# Surface potential of a photogate in deep depletion

## 1. System, conventions, premises

A photogate is a transparent electrode on an oxide over p-type silicon. A gate voltage above the flat-band voltage, defined in Section 3, pushes holes away from the surface and forms a potential well for photoelectrons. The depth of the well is set by the gate voltage and by the charge already stored.

**Conventions**

- The coordinate $x$ is normal to the surface and points into the silicon. The oxide fills $-t_{ox}<x<0$ and the silicon fills $x>0$.
- $q>0$ is the elementary charge. Equations are in SI form.
- $\varepsilon$ and $\varepsilon_{ox}$ are the absolute permittivities of silicon and oxide. The oxide capacitance per area is $C_{ox}=\varepsilon_{ox}/t_{ox}$.
- $\psi(x)$ is the electrostatic potential, with its zero in the neutral bulk. The field is $E=-d\psi/dx$. The **surface potential** is $\psi_s=\psi(0)$.
- An electron has potential energy $-q\psi$, so a larger $\psi_s$ means a deeper well.
- $V_g$ is the gate voltage relative to the substrate contact.
- $Q_n\ge 0$ is the **magnitude** of the stored electron charge per area. The signed charge is $-Q_n$.

**Premises**

- **P1. Planar electrostatics.** All quantities depend on $x$ alone. Both permittivities are constant. Poisson's equation holds at each instant.
- **P2. Uniform substrate.** The silicon contains fully ionised acceptors of uniform density $N_a$. It is thicker than the depleted layer, and its neutral bulk is in equilibrium with the substrate contact.
- **P3. Ideal gate stack.** The gate is an equipotential conductor. The oxide carries no current and no volume charge. The interface carries a fixed signed charge $Q_f$ per area, independent of bias.
- **P4. Depletion approximation.** There are no holes in a layer $0<x<W$. For $x>W$ the silicon is neutral and free of field.
- **P5. Charge sheet.** The stored electrons form a sheet of zero thickness at $x=0$.
- **P6. Prescribed charge.** Holes follow the gate voltage without delay. Thermal generation and recombination do not change $Q_n$ during the time considered. Thus $Q_n$ is an independent variable, set by illumination and transfer.

By P6 the electrons need not be in equilibrium with the bulk. The gate is said to be in **deep depletion** when $\psi_s$ exceeds the value it would have in thermal equilibrium at the same $V_g$. That value is derived in Section 6.

## 2. Potential in the silicon

By P2, P4 and P5 the charge density in $0<x<W$ is that of the acceptors, $\rho=-qN_a$. Poisson's equation reads

$$\frac{d^2\psi}{dx^2}=-\frac{\rho}{\varepsilon}=\frac{qN_a}{\varepsilon}.\tag{1}$$

There is no sheet charge at $x=W$, so field and potential join the bulk values continuously: $E(W)=0$ and $\psi(W)=0$.

Integrate $dE/dx=-qN_a/\varepsilon$ from $W$ to $x$:

$$E(x)=\frac{qN_a}{\varepsilon}\,(W-x).\tag{2}$$

The field is positive, so it drives electrons toward the surface and holes toward the bulk.

Integrate once more:

$$\psi(x)=\int_x^W E(x')\,dx'=\frac{qN_a}{2\varepsilon}\,(W-x)^2,\qquad \psi_s=\frac{qN_aW^2}{2\varepsilon}.\tag{3}$$

Let $Q_d=qN_aW$ be the magnitude of the depletion charge per area. Set $x=0^+$ in (2), and eliminate $W$ with (3):

$$Q_d=\varepsilon E(0^+)=\sqrt{2q\varepsilon N_a\psi_s}.\tag{4}$$

The stored charge does not appear in (4). The sheet lies at the boundary of the depleted layer and enters through the boundary condition there.

## 3. Voltage balance across the stack

**Field in the oxide.** The oxide has no volume charge (P3), so its field $E_{ox}$ is uniform. Apply Gauss's law to a thin box around $x=0$. The box holds the fixed charge $Q_f$ and the electron charge $-Q_n$:

$$\varepsilon E(0^+)-\varepsilon_{ox}E_{ox}=Q_f-Q_n.$$

With (4),

$$\varepsilon_{ox}E_{ox}=Q_d+Q_n-Q_f.\tag{5}$$

Gauss's law at the gate surface gives the gate charge per area, $Q_g=\varepsilon_{ox}E_{ox}$. Equation (5) therefore states that the stack is neutral: $Q_g+Q_f-Q_n-Q_d=0$.

**Potential of the gate.** The potential is continuous across a charge sheet. Hence the electrostatic potential $\psi_g$ of the gate exceeds $\psi_s$ by the oxide drop $E_{ox}t_{ox}$:

$$\psi_g=\psi_s+\frac{Q_d+Q_n-Q_f}{C_{ox}}.$$

Let $q\phi_{ms}$ be the work function of the gate minus that of the bulk silicon. The applied voltage fixes the difference of the Fermi levels, so $\psi_g=V_g-\phi_{ms}$. Then

$$V_g=\phi_{ms}+\psi_s+\frac{Q_d+Q_n-Q_f}{C_{ox}}.\tag{6}$$

**Flat-band voltage.** Define $V_{fb}$ as the gate voltage at which an empty gate has $\psi_s=0$. Then $Q_n=0$ and, by (4), $Q_d=0$. Equation (6) gives

$$V_{fb}=\phi_{ms}-\frac{Q_f}{C_{ox}}.$$

Subtract this from (6):

$$V_g-V_{fb}=\psi_s+\frac{Q_d+Q_n}{C_{ox}}.\tag{7}$$

**Two voltages.** Collect the prescribed quantities in one voltage and the structure parameters in another:

$$V_1=V_g-V_{fb}-\frac{Q_n}{C_{ox}},\qquad V_0=\frac{q\varepsilon N_a}{C_{ox}^2}.\tag{8}$$

By (4), $Q_d/C_{ox}=\sqrt{2V_0\psi_s}$. The balance (7) becomes

$$V_1=\psi_s+\sqrt{2V_0\psi_s}.\tag{9}$$

Gate voltage and stored charge enter (9) through $V_1$ alone. Storing a charge $Q_n$ thus changes the surface potential as much as lowering the gate voltage by $Q_n/C_{ox}$.

## 4. Solution

**Existence and uniqueness.** The right side of (9) is zero at $\psi_s=0$, is continuous, and increases strictly and without bound. So (9) has one solution for each $V_1\ge0$ and none for $V_1<0$.

**Quadratic.** Take as unknown the part of the oxide drop that is due to the depletion charge,

$$V_d=\frac{Q_d}{C_{ox}}=\sqrt{2V_0\psi_s}\ \ge 0.$$

Then $\psi_s=V_d^2/(2V_0)$, and (9) reads $V_1=V_d^2/(2V_0)+V_d$. Multiply by $2V_0$ and add $V_0^2$ to complete the square:

$$(V_d+V_0)^2=V_0^2+2V_0V_1.$$

Write

$$S=\sqrt{V_0^2+2V_0V_1},$$

so that the roots are $V_d=-V_0\pm S$.

**Choice of root.** For $V_1\ge0$ we have $S\ge V_0$. The upper sign gives $V_d\ge0$. The lower sign gives $V_d<0$, which means a negative width $W$, and is rejected. Hence

$$V_d=S-V_0.\tag{10}$$

**Result.** By (9), $\psi_s=V_1-V_d$. Insert (10):

$$\boxed{\;\psi_s=f(V_1)=V_1+V_0-\sqrt{V_0^2+2V_0V_1}\;}\tag{11}$$

Here $V_1$ and $V_0$ are given by (8), and $f$ names the function for later use. The result holds under P1–P6 for $V_1\ge0$, that is, for

$$0\le Q_n\le C_{ox}(V_g-V_{fb}).$$

**Depletion width.** From $W=C_{ox}V_d/(qN_a)$, with (10) and $C_{ox}V_0/(qN_a)=\varepsilon/C_{ox}$,

$$W=\frac{\varepsilon}{C_{ox}}\left(\frac{S}{V_0}-1\right)=\frac{\varepsilon}{C_{ox}}\left(\sqrt{1+\frac{2V_1}{V_0}}-1\right).\tag{12}$$

The length $\varepsilon/C_{ox}$ is the thickness of silicon that has the same capacitance as the oxide. At $W=\varepsilon/C_{ox}$, equations (10) and (12) give $V_d=V_0$. So $V_0$ is the oxide drop caused by a depletion layer of that thickness.

## 5. Consequences

### Bounds and limits

Since $(V_1+V_0)^2-S^2=V_1^2$, multiplying and dividing (11) by $V_1+V_0+S$ gives

$$\psi_s=\frac{V_1^2}{V_1+V_0+S}.\tag{13}$$

For $V_1>0$ the denominator exceeds $V_1$, so $0<\psi_s<V_1$.

*Weak drive.* As $V_1/V_0\to0$, the denominator of (13) tends to $2V_0$ and $\psi_s\simeq V_1^2/(2V_0)$. The surface potential starts quadratically, and most of $V_1$ falls across the oxide.

*Strong drive.* Split the root as $S=\sqrt{2V_0V_1}+r$. Then

$$\psi_s=V_1-\sqrt{2V_0V_1}+V_0-r,\qquad r=\frac{V_0^2}{S+\sqrt{2V_0V_1}}.$$

As $V_1/V_0\to\infty$, $r/V_0\to0$ and $\psi_s/V_1\to1$. Most of $V_1$ then falls across the silicon.

*Dependence on the structure.* At fixed $V_1>0$,

$$\frac{\partial\psi_s}{\partial V_0}=1-\frac{V_1+V_0}{S}<0,$$

because $S<V_1+V_0$. By (8), $V_0\propto N_at_{ox}^2$. Lighter doping or a thinner oxide therefore deepens the well at given $V_1$.

### Response to gate voltage and charge

Take $V_1>0$. Differentiate (11), using $dS/dV_1=V_0/S$:

$$f'(V_1)=1-\frac{V_0}{S},\qquad f''(V_1)=\frac{V_0^2}{S^3}.\tag{14}$$

So $f$ is increasing and convex, with a slope between 0 and 1.

Define the depletion capacitance per area as $C_d=dQ_d/d\psi_s$. Equations (4) and (12) give

$$C_d=\frac{q\varepsilon N_a}{Q_d}=\frac{\varepsilon}{W}=C_{ox}\,\frac{V_0}{S-V_0}.$$

It follows that $C_{ox}/(C_{ox}+C_d)=(S-V_0)/S=f'$. By (8), $\partial V_1/\partial V_g=1$ and $\partial V_1/\partial Q_n=-1/C_{ox}$. The chain rule yields

$$\left.\frac{\partial\psi_s}{\partial V_g}\right|_{Q_n}=\frac{C_{ox}}{C_{ox}+C_d},\qquad \left.\frac{\partial\psi_s}{\partial Q_n}\right|_{V_g}=-\frac{1}{C_{ox}+C_d}.\tag{15}$$

A small change of gate voltage reaches the surface through a capacitive divider. A small added charge sees the two capacitances in parallel. Under a gate of area $A$, one more electron lowers $\psi_s$ by $q/[A(C_{ox}+C_d)]$, to first order. By (12) the depleted layer also shrinks as the well fills.

### Potential step between two gates

Take two adjacent gates with the same $N_a$, $C_{ox}$ and $V_{fb}$, and let P1 hold under each separately. One is at $V_H$ and holds $Q_n$. The other is empty and at $V_L$, with $V_{fb}\le V_L<V_H$. The step in surface potential is

$$\Delta\psi=f\!\left(V_H-V_{fb}-\frac{Q_n}{C_{ox}}\right)-f(V_L-V_{fb}).\tag{16}$$

While $\Delta\psi>0$, an electron has lower potential energy under the high gate, by $q\,\Delta\psi$.

Define the **well capacity** $Q_{max}$ as the charge at which the step vanishes. Since $f$ increases strictly, the step vanishes when the two arguments in (16) are equal:

$$Q_{max}=C_{ox}(V_H-V_L).\tag{17}$$

Neither $N_a$ nor $V_{fb}$ appears. At equal surface potentials the two depletion charges are equal by (4), and they cancel in the difference of the two voltage balances.

## 6. The equilibrium surface potential

For this section replace P4–P6 by thermal equilibrium at temperature $T$, with Boltzmann statistics for both carrier types. Put $V_T=k_BT/q$ and $u=\psi/V_T$, where $k_B$ is Boltzmann's constant. The hole and electron densities are

$$p=p_0e^{-u},\qquad n=n_0e^{u}.$$

The bulk values follow from neutrality, $p_0-n_0=N_a$, and from the mass-action law, $p_0n_0=n_i^2$, with $n_i$ the intrinsic density. Poisson's equation becomes

$$\frac{d^2\psi}{dx^2}=\frac{q}{\varepsilon}(N_a-p+n)=\frac{q}{\varepsilon}\left[p_0(1-e^{-u})+n_0(e^{u}-1)\right].$$

Use $d^2\psi/dx^2=\tfrac12\,d(E^2)/d\psi$ and integrate from the bulk, where $\psi=0$ and $E=0$, to the surface. With $u_s=\psi_s/V_T>0$ and $Q_s=\varepsilon E(0^+)$,

$$Q_s^2=2q\varepsilon V_T\left[p_0\left(u_s-1+e^{-u_s}\right)+n_0\left(e^{u_s}-1-u_s\right)\right].\tag{18}$$

By Gauss's law $Q_s$ is the magnitude of the net negative charge per area in the silicon. It takes the place of $Q_d+Q_n$ in (7). The equilibrium surface potential $\psi_{eq}$ therefore solves

$$V_g-V_{fb}=\psi_{eq}+\frac{Q_s(\psi_{eq})}{C_{ox}}.\tag{19}$$

The right side increases strictly from zero, so there is one root for each $V_g>V_{fb}$.

The criterion for deep depletion is $\psi_s>\psi_{eq}$. Subtracting (19) from (7) gives

$$Q_s(\psi_{eq})-(Q_d+Q_n)=C_{ox}(\psi_s-\psi_{eq}).$$

A gate in deep depletion thus holds less negative charge in the silicon than it would in equilibrium.

## 7. Errors due to P4 and P5

Relax each of the two premises in turn and keep the other five.

**Gradual depletion edge.** Replace P4 by the Boltzmann hole density of Section 6. The electrons stay in their sheet, so (18) applies to $x>0$ with $n_0=0$ and $p_0=N_a$:

$$\left[\varepsilon E(0^+)\right]^2=2q\varepsilon N_a(\psi_s-\theta),\qquad \theta=V_T\left(1-e^{-\psi_s/V_T}\right).$$

For $\psi_s>0$ we have $0<\theta<V_T$. This field replaces (4) in the voltage balance, and (9) becomes

$$V_1=\psi_s+\sqrt{2V_0(\psi_s-\theta)}.$$

**Electron layer of finite thickness.** Replace P5 by any distribution of the charge $Q_n$ inside $0<x<W$, with centroid $x_c$. Integrate by parts, using $E(W)=0$ and $dE/dx=\rho/\varepsilon$:

$$\psi_s=\int_0^WE\,dx=-\frac1\varepsilon\int_0^Wx\rho\,dx=\frac{qN_aW^2}{2\varepsilon}+\delta,\qquad \delta=\frac{Q_nx_c}{\varepsilon}.$$

The charge in the silicon is still $-(Q_d+Q_n)$, so (7) is unchanged. Now $Q_d=\sqrt{2q\varepsilon N_a(\psi_s-\delta)}$, and (9) becomes

$$V_1=\psi_s+\sqrt{2V_0(\psi_s-\delta)}.$$

**Common bound.** Let $\lambda$ stand for $\theta$ or $\delta$, with $0<\lambda<V_1$. Subtract $\lambda$ from both sides of the modified balance:

$$V_1-\lambda=(\psi_s-\lambda)+\sqrt{2V_0(\psi_s-\lambda)}.$$

This is (9) in shifted variables, so $\psi_s=\lambda+f(V_1-\lambda)$. By (14), the departure from (11) is

$$\psi_s-f(V_1)=\int_{V_1-\lambda}^{V_1}\left[1-f'(v)\right]dv=\int_{V_1-\lambda}^{V_1}\frac{V_0\,dv}{\sqrt{V_0^2+2V_0v}}.$$

The integrand is positive and is largest at the lower limit. Hence

$$0<\psi_s-f(V_1)<B(\lambda)=\frac{\lambda V_0}{\sqrt{V_0^2+2V_0(V_1-\lambda)}}.\tag{20}$$

Each refinement raises the surface potential above (11). The bound $B$ increases with $\lambda$ and decreases with $V_1$. For $V_1>V_T$, the effect of the gradual edge is therefore below $B(V_T)$. The effect of the layer thickness is below $B(\delta)$.

## 8. Numerical illustration: a toggled depth-sensing photogate

A depth-sensing pixel has two identical photogates, driven in antiphase between $V_L$ = 0 V and $V_H$ = 1.8 V at $T$ = 300 K. In each half-period the step (16) favours the gate that is high. We find the surface potentials and the step, first with both wells empty and then with a packet of $N$ = 10⁶ electrons under the high gate.

The parameters below are assumed, and all results are those of this model.

| Assumed parameter | Value |
|---|---|
| Acceptor density $N_a$ | 10¹⁵ cm⁻³ |
| Relative permittivity of the substrate | 12 |
| Relative permittivity of the oxide | 4 |
| Oxide thickness $t_{ox}$ | 10 nm |
| Flat-band voltage $V_{fb}$ | −1 V |
| Side of the square gate, of area $A$ | 10 µm |
| Intrinsic density $n_i$ | 10¹⁰ cm⁻³ |
| Electron centroid $x_c$, for the bound (20) | 2 nm |

**Constants of the structure.** The oxide capacitance is $C_{ox}$ = 354 nF/cm². Equation (8) gives $V_0$ = 1.36 mV. The length in (12) is $\varepsilon/C_{ox}$ = 30 nm. The packet has $Q_n=qN/A$, which lowers $V_1$ by $Q_n/C_{ox}$ = 0.452 V.

**The three states.** Equations (8), (11), (12) and (14) give:

| State | $V_1$ (V) | $S$ (mV) | $\psi_s$ (V) | $W$ (µm) | $\partial\psi_s/\partial V_g$ |
|---|---|---|---|---|---|
| Low, empty | 1.000 | 52.1 | 0.949 | 1.12 | 0.974 |
| High, empty | 2.800 | 87.2 | 2.714 | 1.90 | 0.984 |
| High, with packet | 2.348 | 79.8 | 2.269 | 1.73 | 0.983 |

All three states have $V_1>0$, as (11) requires. Premise P2 requires a substrate thicker than the largest width, 1.90 µm.

**Deep depletion.** Solving (19) gives $\psi_{eq}$ = 0.766 V for the low gate and 0.876 V for the high gate. Each $\psi_s$ in the table exceeds the equilibrium value at its gate voltage, so all three states are in deep depletion.

The surface potential (11) is plotted against the gate voltage for an empty well and for a well holding the packet of $N$ = 10⁶ electrons, together with the equilibrium value $\psi_{eq}$ from (19) at $T$ = 300 K. Both curves from (11) rise with a slope close to one, and the packet shifts the curve by $Q_n/C_{ox}$ = 0.452 V toward higher gate voltage. The equilibrium value levels off instead, and the gate is in deep depletion wherever its curve lies above that of $\psi_{eq}$.

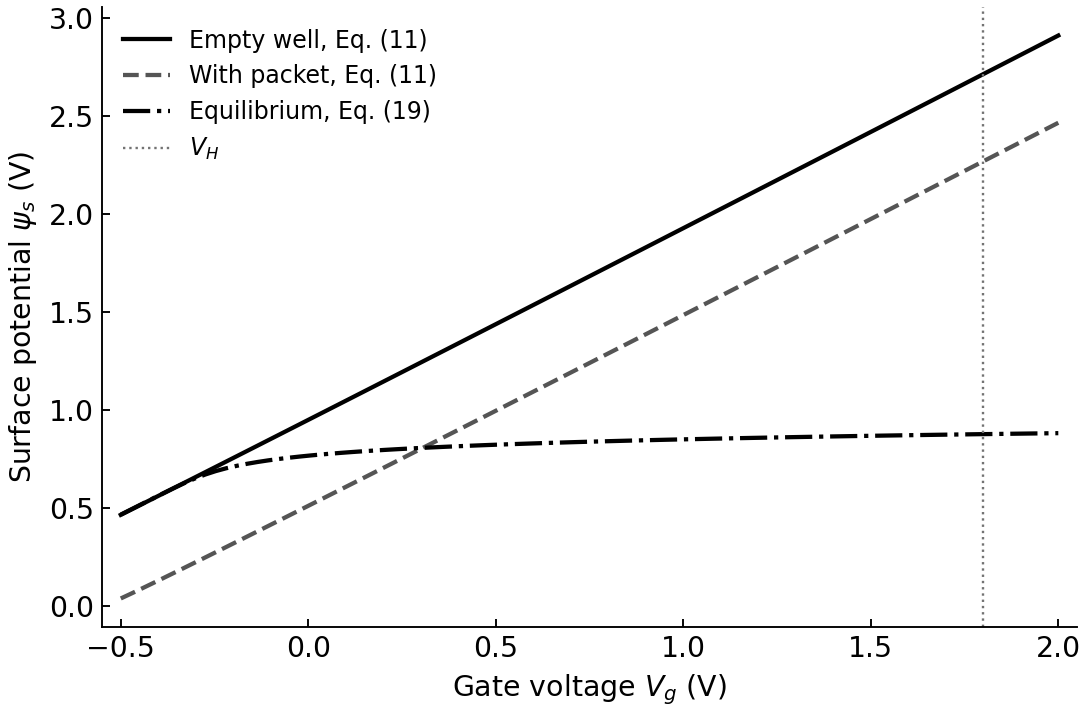

**Error bounds.** With $V_T$ = 25.9 mV, the bound (20) for the gradual edge is 0.68 mV in the low state and smaller in the other two. For the packet, $\delta$ = 30.2 mV, and the bound for the layer thickness is 0.52 mV. Both bounds are below 1 mV.

**Step with empty wells.** Equation (16) gives $\Delta\psi$ = 1.765 V, which is 98.1 % of the gate swing. The remaining 35.1 mV is the extra oxide drop due to the larger depletion charge under the high gate.

**Step with the packet.** By (15), the first electron lowers the surface potential of the high gate by 0.445 µV. The whole packet lowers it by 0.445 V. By (17), the well capacity is $AQ_{max}/q$ = 3.98 × 10⁶ electrons. The packet fills 25.1 % of this capacity and leaves a step of $\Delta\psi$ = 1.320 V toward the high gate.